Minimum entropy production: proof, limits, and N₂ in two bulbs

RESULT

Hold some thermodynamic forces fixed and let the others relax. If the fluxes are linear in the forces with constant, symmetric, positive definite coefficients, the steady state is the state of least entropy production, and the entropy production never increases on the way there. Sections 3 to 5 show what happens when symmetry or constancy is dropped.

1. PREMISES AND THE MINIMUM

Let Xᵢ be the forces, Jᵢ the conjugate fluxes and P the entropy production rate:

  P = Σᵢ Jᵢ Xᵢ,  Jᵢ = Σⱼ Lᵢⱼ Xⱼ.   (1)

Premises:
(a) The Lᵢⱼ are constants.
(b) Lᵢⱼ = Lⱼᵢ.
(c) L is positive definite, so P > 0 unless all forces vanish.
(d) The forces with index c (controlled) are fixed. Those with index f (free) can change.

Differentiate P = Σᵢⱼ Lᵢⱼ Xᵢ Xⱼ with respect to a free force:

  ½ ∂P/∂X_f = ½ Σⱼ (L_fj + L_jf) Xⱼ = Σⱼ L_fj Xⱼ = J_f.   (2)

The second step uses (b). Hence P is stationary where every J_f = 0. The free block of L is positive definite by (c), hence invertible, so these equations have one solution X*.

Now displace the free forces from X* by amounts y_f. P is quadratic, so its expansion stops at second order. The first-order term is 2 Σ_f J_f* y_f = 0, which leaves

  P = P* + Σ_ff′ L_ff′ y_f y_f′.   (3)

The last sum is positive unless all y_f vanish. The stationary point is therefore the unique minimum.

2. APPROACH TO THE STEADY STATE

One more premise is needed, about the dynamics:
(e) Each free force is X_f = ∂S/∂q_f, where S is the total entropy including reservoirs and dq_f/dt = J_f. Transfers of the controlled quantities change no force. The matrix G_ff′ = −∂²S/∂q_f∂q_f′ is positive definite (thermodynamic stability).

The chain rule gives

  dX_f/dt = −Σ_f′ G_ff′ J_f′.   (4)

A steady state needs dX_f/dt = 0. Since G is invertible, this means J_f = 0, which is the minimum found above. Combining (2) and (4),

  dP/dt = 2 Σ_f J_f dX_f/dt = −2 Σ_ff′ J_f G_ff′ J_f′ ≤ 0.   (5)

Equality holds only when all J_f vanish, that is, in the steady state.

3. FIRST LIMIT: SYMMETRY

Take two forces, X₁ ≠ 0 fixed and X₂ free, and drop (b). Then

  minimum of P:  X₂ = −(L₁₂ + L₂₁) X₁/(2L₂₂),
  steady state J₂ = 0:  X₂ = −L₂₁ X₁/L₂₂.

The two agree if and only if L₁₂ = L₂₁.

4. SECOND LIMIT: HEAT CONDUCTION

A bar of length ℓ and cross-section A has its ends held at different temperatures T_c < T_h. Fourier's law is q = −κ(T) T′, with κ > 0 and a prime for d/dz. The force conjugate to q is (1/T)′ = −T′/T², so

  q = κT² (1/T)′,  P = A ∫₀^ℓ κ T′²/T² dz.   (6)

The coefficient that plays the part of L is κT².

Minimiser. Define g(T) by dg/dT = √κ/T. Then P = A ∫ g′² dz. By the Cauchy–Schwarz inequality P ≥ A (Δg)²/ℓ, where Δg is fixed by the end temperatures. Equality requires g′ = √κ T′/T to be constant along the bar.

Steady state. Energy conservation requires κT′ to be constant along the bar.

If one profile satisfies both conditions, division shows that √κ T is constant. The profile passes through every temperature between T_c and T_h, so κT² must be constant over that range. Conversely, if κT² is constant, the two conditions are the same. Constant κT² is thus necessary and sufficient.

Decay for constant κT² = Λ. Write θ = 1/T, so q = Λθ′ and P = AΛ ∫ θ′² dz. With heat capacity C > 0 per volume, energy conservation reads C ∂T/∂t = −Λθ″. The ends are fixed, so integration by parts leaves no boundary term:

  dP/dt = −2 ∫ AΛ θ″ (∂θ/∂t) dz = −2 ∫ AC (∂T/∂t)²/T² dz ≤ 0.   (7)

The last step uses ∂θ/∂t = −(∂T/∂t)/T².

Constant κ. Now the minimiser has ln T linear in z, while the steady state has T linear in z. With u = ln(T_h/T_c), integration of (6) gives

  P_min = (κA/ℓ) u²,
  P_steady = (κA/ℓ)(T_h − T_c)²/(T_h T_c) = (κA/ℓ) 4 sinh²(u/2).   (8)

Since 2 sinh(u/2) > u for u > 0, the steady state produces more entropy than the minimiser. Start the bar in the logarithmic profile and let C be constant: the heat equation carries it to the linear profile, so P must rise during the relaxation.

In a three-dimensional body with prescribed surface temperatures and constant κ, P = κ ∫ |∇ln T|² dV. By Dirichlet's principle its minimiser has ln T harmonic, whereas the steady state has T harmonic. Because ∇²ln T = ∇²T/T − |∇T|²/T², both can hold only if T is uniform.

5. TWO BULBS WITH A KNUDSEN LEAK

Model. Two bulbs of N₂ are joined by a small hole of area A in a thin wall. Molecules cross it independently, without colliding in the hole. The gas is ideal, each molecule is a classical rigid rotor, and the gas in each bulb stays in internal equilibrium. Bulb 1 has fixed volume V₁ and is held at T₁. Bulb 2 is held at temperature T₂ and number density n₂ by reservoirs in equilibrium with it. Fluxes count as positive from 1 to 2.

Entropy production. Heat exchanged between a bulb and a reservoir at the same temperature produces no entropy, nor does exchange of molecules at equal temperature and chemical potential μ. What remains is

  P = J_U (1/T₂ − 1/T₁) + J_N (μ₁/T₁ − μ₂/T₂).   (9)

Define the dimensionless forces

  x = μ₁/(kT₁) − μ₂/(kT₂),  y = 1 − T₂/T₁.

Then P = k [J_N x + (J_U/(kT₂)) y]. The force y is fixed and x is free.

Effusion rates. Averaging the outward velocity over the Maxwell distribution gives the number of molecules leaving bulb i per time:

  Φᵢ = A nᵢ √(kTᵢ/(2πm)) = A pᵢ/√(2πmkTᵢ).   (10)

Weighting by the outward velocity gives a mean energy kT for motion along the hole axis. The two transverse directions and the two rotations add kT/2 each. An escaping molecule therefore carries 3kT on average. With r = Φ₁/Φ₂ and ρ = T₁/T₂,

  J_N = Φ₂ (r − 1),  J_U = 3kT₂ Φ₂ (rρ − 1).   (11)

Forces. The partition function per volume of a rigid rotor scales as T^(3/2) · T, so μ/(kT) = ln n − (5/2) ln T + constant. Using r = (n₁/n₂)√ρ,

  x = ln r − 3 ln ρ,  y = 1 − 1/ρ.   (12)

Linear regime. Solving (12) gives ρ = 1/(1 − y) and r = eˣ(1 − y)⁻³. Inserting these in (11) and expanding to first order about x = y = 0,

  J_N = Φ₂ (x + 3y),  J_U/(kT₂) = 3Φ₂ (x + 4y).   (13)

The matrix is symmetric, with determinant 3 (in units of Φ₂²) and positive diagonal, so it is positive definite. At fixed T₁, dx/dt = −J_N/N₁, where N₁ is the number of molecules in bulb 1, so the relaxation has the form required by (4). The theorem applies:

  P = kΦ₂ [(x + 3y)² + 3y²], least at x = −3y, where J_N = 0 and P = 3kΦ₂y².   (14)

Energy still flows: J_U = 3kT₂Φ₂y.

Beyond the linear regime. Without expanding,

  P/(kΦ₂) = (r − 1)(ln r − 3 ln ρ) + 3(rρ − 1)(1 − 1/ρ).   (15)

The steady state has J_N = 0, so r = 1. From (10) this means

  p₁/p₂ = √(T₁/T₂),  P_steady = 3kΦ₂ (ρ − 1)²/ρ.   (16)

The derivative of (15) with respect to r at fixed ρ is

  D(r) = ln r + 1 − 1/r + 3(ρ − 1 − ln ρ).   (17)

D increases with r and tends to −∞ as r → 0. At r = 1 it equals 3(ρ − 1 − ln ρ), which is positive for ρ ≠ 1. The minimum of P therefore lies at some r* < 1, not at the steady state.

For small ρ − 1, D(1) ≈ (3/2)(ρ − 1)² and the slope of D at r = 1 is 2, so 1 − r* ≈ (3/4)(ρ − 1)². The two states thus agree to first order in ρ − 1, the order covered by the linear theorem.

Time course. At fixed T₁, V₁ dn₁/dt = −J_N gives

  r(t) = 1 + (r₀ − 1) e^(−t/τ),  τ = V₁/(A √(kT₁/(2πm))).   (18)

If r₀ < r*, P falls until r reaches r* at the time

  t* = τ ln[(1 − r₀)/(1 − r*)],   (19)

and then rises towards P_steady.

6. NUMERICAL ILLUSTRATION

Take m = 28.014 amu, T₂ = 300 K, p₂ = 0.1 Pa, a hole of diameter 1 mm and V₁ = 1000 cm³. Equation (10) gives Φ₂ = 2.26 × 10¹⁵ s⁻¹. Both bulbs start at the same pressure, so r₀ = 1/√ρ. Compare a weakly and a strongly heated bulb 1:

Bulb 1 at 303 K
- Steady state: p₁/p₂ = 1.00499, P = 9.26 × 10⁻¹² W/K
- Minimum of (15): p₁/p₂ = 1.00491
- Excess of P_steady over the minimum: 0.0019 %
- τ = 10.6 s, t* = 44.7 s

Bulb 1 at 400 K
- Steady state: p₁/p₂ = 1.15470, P = 7.79 × 10⁻⁹ W/K
- Minimum of (15): p₁/p₂ = 1.07953
- Excess of P_steady over the minimum: 1.8 %
- τ = 9.26 s, t* = 6.68 s

In both cases r₀ < r*, so P first falls and then rises. For the weakly heated bulb the late rise is 0.0019 % of the least P, and the minimum nearly coincides with the steady state. For the strongly heated bulb the rise is 1.8 %: the gas settles where its net particle flux vanishes, and that state no longer minimises the entropy production.

Does the entropy production fall all the way to its steady value? The plot follows P/P_steady from equal initial pressures for bulb 1 at 303 K and at 400 K, with T₂ = 300 K, V₁ = 1000 cm³ and a hole of diameter 1 mm. At 303 K the curve sinks to the steady value and its late rise is too small to see, whereas at 400 K it drops below that value, reaches its minimum at t* = 6.68 s and climbs back.

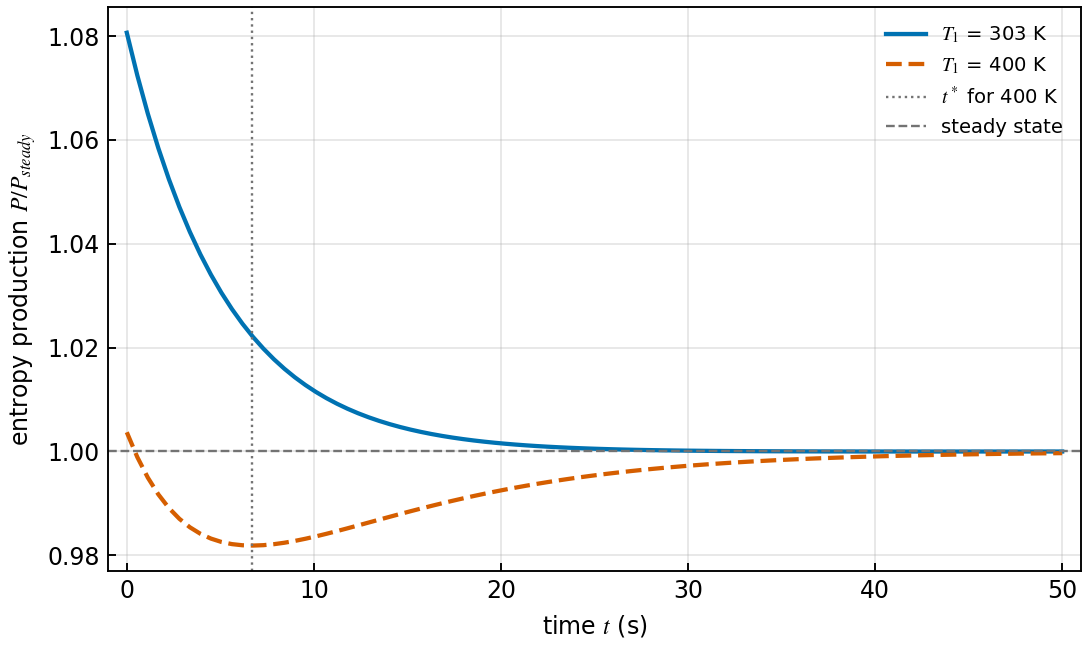

